Ladder matrix elements, the Condon–Shortley phase and explicit angular momentum matrices

1. Premises and notation

P1. The states form a complex inner-product space of finite, non-zero dimension, on which Jx, Jy, Jz are Hermitian operators.

P2. [Jx, Jy] = iħJz, [Jy, Jz] = iħJx, [Jz, Jx] = iħJy.

Define

J² = Jx² + Jy² + Jz², J± = Jx ± iJy.

By P1, J− is the adjoint of J+. Inverting the definition,

Jx = (J+ + J−)/2, Jy = (J+ − J−)/(2i). (1)

In a formula with double signs, read all upper signs or all lower signs together. Matrices are written row by row, with semicolons between rows. Rows and columns are ordered by decreasing eigenvalue of Jz.

2. Operator identities

From P2, [Jz, J±] = iħJy ± i(−iħJx) = ±ħ(Jx ± iJy), and [J+, J−] = −2i[Jx, Jy]. Hence

[Jz, J±] = ±ħJ±, [J+, J−] = 2ħJz. (2)

The product rule for commutators gives

[Jx², Jz] = −iħ(JxJy + JyJx), [Jy², Jz] = +iħ(JxJy + JyJx).

These cancel, so [J², Jz] = 0. P2 is unchanged by a cyclic permutation of x, y, z, so J² commutes with Jx and Jy too, and therefore with J±.

Multiplying out, J∓J± = Jx² + Jy² ± i[Jx, Jy], that is

J∓J± = J² − Jz² ∓ ħJz. (3)

3. The spectrum

J² and Jz are commuting Hermitian operators, so by the spectral theorem they have a common normalised eigenvector ψ:

J²ψ = ħ²λψ, Jzψ = ħmψ, with λ and m real.

By (2) and [J², J±] = 0,

Jz(J±ψ) = ħ(m ± 1)J±ψ, J²(J±ψ) = ħ²λJ±ψ.

So J±ψ is either zero or an eigenvector with the same λ and with m shifted by ±1. Its norm follows from the adjoint relation and (3):

‖J±ψ‖² = ⟨ψ|J∓J±|ψ⟩ = ħ²[λ − m(m ± 1)]. (4)

Eigenvectors with different m are orthogonal, and the dimension is finite. Repeated raising therefore ends, after p ≥ 0 steps, at a non-zero vector that J+ annihilates; call its eigenvalue ħj, with j = m + p. Repeated lowering ends, after q ≥ 0 steps, at a non-zero vector that J− annihilates, with eigenvalue ħk, k = m − q. Apply (4) at the two ends:

λ = j(j + 1), λ = k(k − 1).

Subtraction gives (j + k)(j − k + 1) = 0. Since j ≥ k, the second factor is positive, so k = −j. Then 2j = p + q is a non-negative integer:

λ = j(j + 1), j = 0, 1/2, 1, 3/2, …, m = j, j − 1, …, −j. (5)

4. Moduli of the ladder elements

With (5), the bracket in (4) factorises:

j(j + 1) − m(m ± 1) = (j ∓ m)(j ± m + 1).

Attach to the link between m and m + 1 the non-negative number

a(m) = √[(j − m)(j + m + 1)]. (6)

For a normalised eigenvector, ‖J+ψ‖ = ħa(m) and ‖J−ψ‖ = ħa(m − 1). The 2j inner links, −j ≤ m ≤ j − 1, have a(m) > 0. At the ends, a(j) = a(−j − 1) = 0. Exchanging the two factors in (6) shows that a(−m − 1) = a(m): the list of links reads the same in both directions.

Take a normalised top vector u(j), with J+u(j) = 0. Lower it step by step, normalise each result and give it an arbitrary phase. This produces 2j + 1 orthonormal vectors u(m) with

J−u(m + 1) = ħa(m) exp[−iθ(m)] u(m),

where the 2j angles θ(m) record the phases chosen. Apply J+ to both sides. By (3), J+J−u(m + 1) = ħ²a(m)²u(m + 1). Division by ħa(m) exp[−iθ(m)] gives

J+u(m) = ħa(m) exp[iθ(m)] u(m + 1). (7)

Thus raising returns to the same chain of vectors. Their span is invariant under J+, J− and Jz, hence by (1) under all three components. Call this span a multiplet.

If w is orthogonal to a multiplet and v lies in it, then ⟨v|Jx w⟩ = ⟨Jx v|w⟩ = 0, and likewise for Jy and Jz. The orthogonal complement is therefore invariant, and if it is non-zero it satisfies P1 and P2 again. Repeating the construction splits the whole space into mutually orthogonal multiplets, with no matrix elements of Jx, Jy, Jz between them. It suffices to treat one.

5. The Condon–Shortley phase

P1 and P2 have fixed the moduli in (7) and left the angles free. Remove this freedom by a convention.

C (Condon–Shortley). Within a multiplet, each element of J+ on an inner link is real and positive.

C can be met. Put |j m⟩ = exp[iφ(m)] u(m). Then (7) becomes

J+|j m⟩ = ħa(m) exp{i[θ(m) + φ(m) − φ(m + 1)]} |j m+1⟩.

Since a(m) > 0, C is equivalent to

φ(m) = φ(m + 1) − θ(m) (mod 2π), m = j − 1, …, −j.

These are 2j conditions on 2j + 1 phases. Choose φ(j) freely; the conditions then determine φ(j − 1), φ(j − 2), …, φ(−j) one after another. A different φ(j) shifts all of them equally. So C fixes every relative phase within a multiplet and leaves one common phase per multiplet.

The elements of J− are the complex conjugates of those of J+, transposed, so they are positive as well. The result is

J±|j m⟩ = ħ√[(j ∓ m)(j ± m + 1)] |j m±1⟩, Jz|j m⟩ = ħm|j m⟩, (8)

with the non-negative root.

The basis can be written in terms of its top vector. Lowering from j to m multiplies by ħ^(j−m) a(j − 1)a(j − 2)…a(m). In the square of this product of links, the first factors of (6) run from 1 to j − m and the second from 2j down to j + m + 1. The square is therefore (j − m)!(2j)!/(j + m)!, and

|j m⟩ = √{(j + m)!/[(2j)!(j − m)!]} (J−/ħ)^(j−m) |j j⟩. (9)

6. Matrices for general j

Insert (8) into (1). With δ the Kronecker symbol, row m′ and column m hold

⟨j m′|Jx|j m⟩ = (ħ/2)[a(m) δ(m′, m + 1) + a(m − 1) δ(m′, m − 1)],
⟨j m′|Jy|j m⟩ = (ħ/2)[−i a(m) δ(m′, m + 1) + i a(m − 1) δ(m′, m − 1)],
⟨j m′|Jz|j m⟩ = ħm δ(m′, m). (10)

Consequences:

• J+ has its non-zero elements on the first diagonal above the main one; J− is its transpose.
• Jx is real, symmetric and tridiagonal, with zero main diagonal.
• Jy is purely imaginary, antisymmetric and tridiagonal, with the factor −i above the main diagonal.
• −iJy is real and antisymmetric, so the rotation matrix exp(−iβJy/ħ) is real and orthogonal for real β.

For j > 0 no choice of basis makes all three matrices real: [Jx, Jy] would be real, while iħJz would be imaginary and non-zero.

Conversely, each j in (5) occurs. Take (8) as the definition of matrices of order 2j + 1. Then (10) is Hermitian. J± changes m by ±1, which gives the first relation in (2). The commutator [J+, J−] is diagonal, with elements

ħ²[a(m − 1)² − a(m)²] = ħ²[m(m + 1) − m(m − 1)] = 2mħ²,

which gives the second. Through (1), these relations return P2. Also J² = (J+J− + J−J+)/2 + Jz² is diagonal, with elements

ħ²{[a(m − 1)² + a(m)²]/2 + m²} = ħ²j(j + 1).

Any other choice of phases is described by a diagonal unitary matrix V. It turns each matrix A into V†AV and each column of components c into V†c. Because VV† = 1, eigenvalues and matrix elements between given states are unchanged, provided that matrices and columns are transformed together.

Equations (8) to (10) hold under P1, P2 and C, whether the angular momentum is orbital, spin or a sum of these.

7. The cases j = 1/2, 1, 3/2

For j = 1/2 there is one link, a(−1/2) = 1:

Jx = (ħ/2)[0, 1; 1, 0], Jy = (ħ/2)[0, −i; i, 0], Jz = (ħ/2)[1, 0; 0, −1].

These are ħ/2 times the Pauli matrices.

For j = 1 the links are a(0) = √(1·2) and a(−1) = √(2·1). With the dimensionless components S = J/ħ,

S+ = √2 [0, 1, 0; 0, 0, 1; 0, 0, 0],
Sx = (1/√2)[0, 1, 0; 1, 0, 1; 0, 1, 0],
Sy = (1/√2)[0, −i, 0; i, 0, −i; 0, i, 0],
Sz = [1, 0, 0; 0, 0, 0; 0, 0, −1]. (11)

C dictates a sign when spin 1 is realised on complex three-component vectors v. Let ex, ey, ez be a right-handed orthonormal triad and put Sx v = i ex × v, and likewise for y and z. These operators are Hermitian, and the Jacobi identity for the cross product gives P2 for J = ħS. Choose |1 0⟩ = ez. Then S±ez = ∓(ex ± iey), and (8) requires

|1 ±1⟩ = ∓(ex ± iey)/√2.

For j = 3/2 the links are a(1/2) = √(1·3) = √3, a(−1/2) = √(2·2) = 2 and a(−3/2) = √(3·1) = √3:

J+ = ħ[0, √3, 0, 0; 0, 0, 2, 0; 0, 0, 0, √3; 0, 0, 0, 0],
Jx = (ħ/2)[0, √3, 0, 0; √3, 0, 2, 0; 0, 2, 0, √3; 0, 0, √3, 0],
Jy = (ħ/2)[0, −i√3, 0, 0; i√3, 0, −2i, 0; 0, 2i, 0, −i√3; 0, 0, i√3, 0],
Jz = ħ diag(3/2, 1/2, −1/2, −3/2).

Expansion of the tridiagonal determinant gives det(x − Jx/ħ) = x⁴ − (5/2)x² + 9/16 = (x² − 1/4)(x² − 9/4). So Jx has the same spectrum as Jz.

8. Illustration: an S = 1 model of Ni²⁺ in MgO

Model the ion as an isolated spin S = 1 in a cubic, linearly elastic host, with x, y, z along the cube axes. Apply a compressive stress P = 200 MPa along z and a magnetic field B = 0.1 T along x. Assume the Hamiltonian

H = D(Sz² − 2/3) + bSx, b = gμB·B, D = Λ(εxx − εzz),

where μB is the Bohr magneton and ε the strain of the host. The isotropic factor g = 2.2 and the spin–strain coupling Λ = 10 meV are assumed parameters, so the levels and strengths below are those of the model.

With tension counted positive and εyy = εxx by symmetry, Hooke's law reads

−P = C11 εzz + 2C12 εxx, 0 = C12 εzz + (C11 + C12)εxx.

Subtraction gives εxx − εzz = P/(C11 − C12). The compiled values for MgO, C11 = 306 GPa and C12 = 95 GPa (Råsander 2015), give εxx − εzz = 9.48 × 10⁻⁴. With h = 2πħ,

D/h = 2.29 GHz, b/h = 3.08 GHz.

By (11), H is real, symmetric and tridiagonal:

H = [D/3, b/√2, 0; b/√2, −2D/3, b/√2; 0, b/√2, D/3].

Write |m⟩ for |1 m⟩ and introduce the even and odd combinations

|e⟩ = (|+1⟩ + |−1⟩)/√2, |o⟩ = (|+1⟩ − |−1⟩)/√2.

The matrices (11) act on them as follows:

Sx|e⟩ = |0⟩, Sx|0⟩ = |e⟩, Sx|o⟩ = 0,
Sy|e⟩ = 0, Sy|0⟩ = −i|o⟩, Sy|o⟩ = i|0⟩,
Sz|e⟩ = |o⟩, Sz|0⟩ = 0, Sz|o⟩ = |e⟩. (12)

The two links have equal size and, by C, equal sign; this is why their contributions cancel in Sx|o⟩. Hence |M⟩ = |o⟩ is an eigenstate of H, with E(M) = D/3. In the basis |e⟩, |0⟩ the remaining block is

[D/3, b; b, −2D/3] = −(D/6)[1, 0; 0, 1] + W[cos 2χ, sin 2χ; sin 2χ, −cos 2χ],

where W = √(D²/4 + b²), cos 2χ = D/(2W) and sin 2χ = b/W. Its eigenstates and energies are

|U⟩ = cos χ |e⟩ + sin χ |0⟩, E(U) = −D/6 + W,
|L⟩ = −sin χ |e⟩ + cos χ |0⟩, E(L) = −D/6 − W.

Since W > D/2 > 0, the order is E(L) < E(M) < E(U). Numerically χ = 34.8°, and

E(L)/h = −3.67 GHz, E(M)/h = 0.764 GHz, E(U)/h = 2.90 GHz.

A weak oscillating field along x, y or z couples to the corresponding spin component. By the golden rule, the rate of a transition is proportional to the squared modulus of that component's matrix element, called here the strength. From (12):

• M ↔ U, at (W − D/2)/h = 2.14 GHz. Strengths: 0 along x, sin²χ = 0.326 along y, cos²χ = 0.674 along z.
• L ↔ M, at (W + D/2)/h = 4.43 GHz. Strengths: 0 along x, cos²χ = 0.674 along y, sin²χ = 0.326 along z.
• L ↔ U, at 2W/h = 6.57 GHz. Strengths: cos²(2χ) = 0.122 along x, 0 along y and z.

By (12), no spin component has a diagonal element in |M⟩. Completeness then requires the strengths of the two lines involving M to sum to ⟨M|S²|M⟩ = S(S + 1) = 2, and the listed values give 2(sin²χ + cos²χ) = 2.

The energies E/h of the three levels are plotted against B at the fixed stress P = 200 MPa, for which D/h = 2.29 GHz; their separations at the marked field, B = 0.1 T, are the three frequencies listed above. At zero field M and U coincide and lie D above L. As B grows, E(M) stays at D/3 because the two links cancel in Sx|o⟩, while U and L repel each other and approach the straight lines −D/6 ± b.

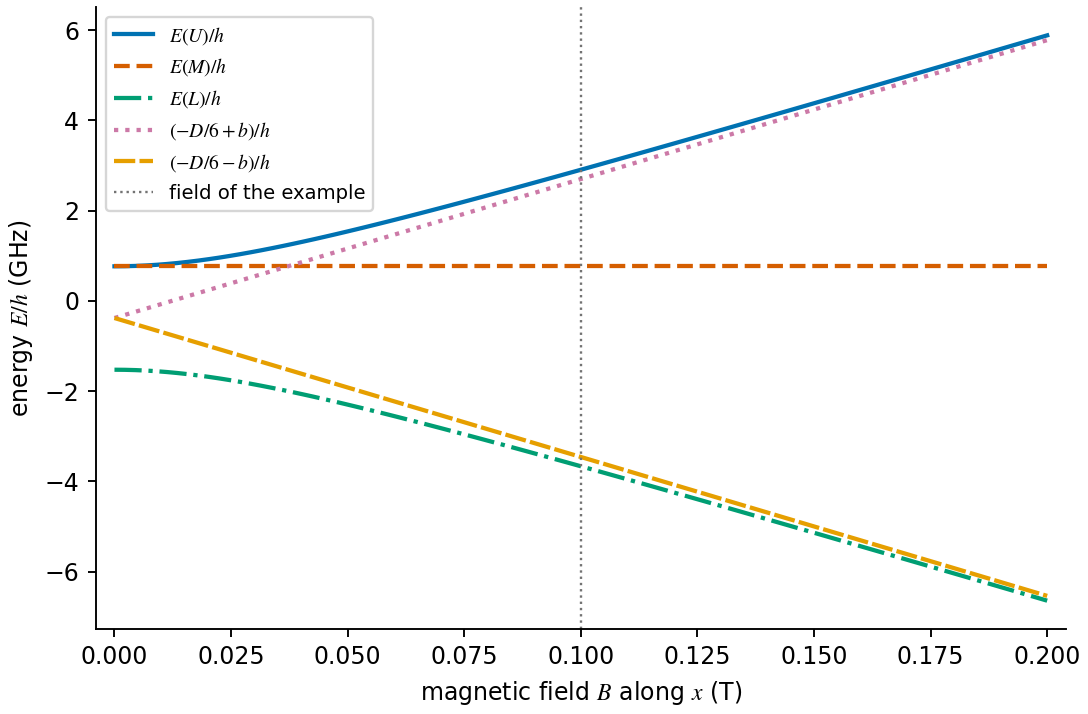

Finally, abandon C by reversing the sign of |−1⟩, that is, take V = diag(1, 1, −1). The lower link of Sx and of Sy changes sign, and the column representing |M⟩ changes from (1, 0, −1)/√2 to (1, 0, 1)/√2. By section 6, the three frequencies and all the strengths keep the values above.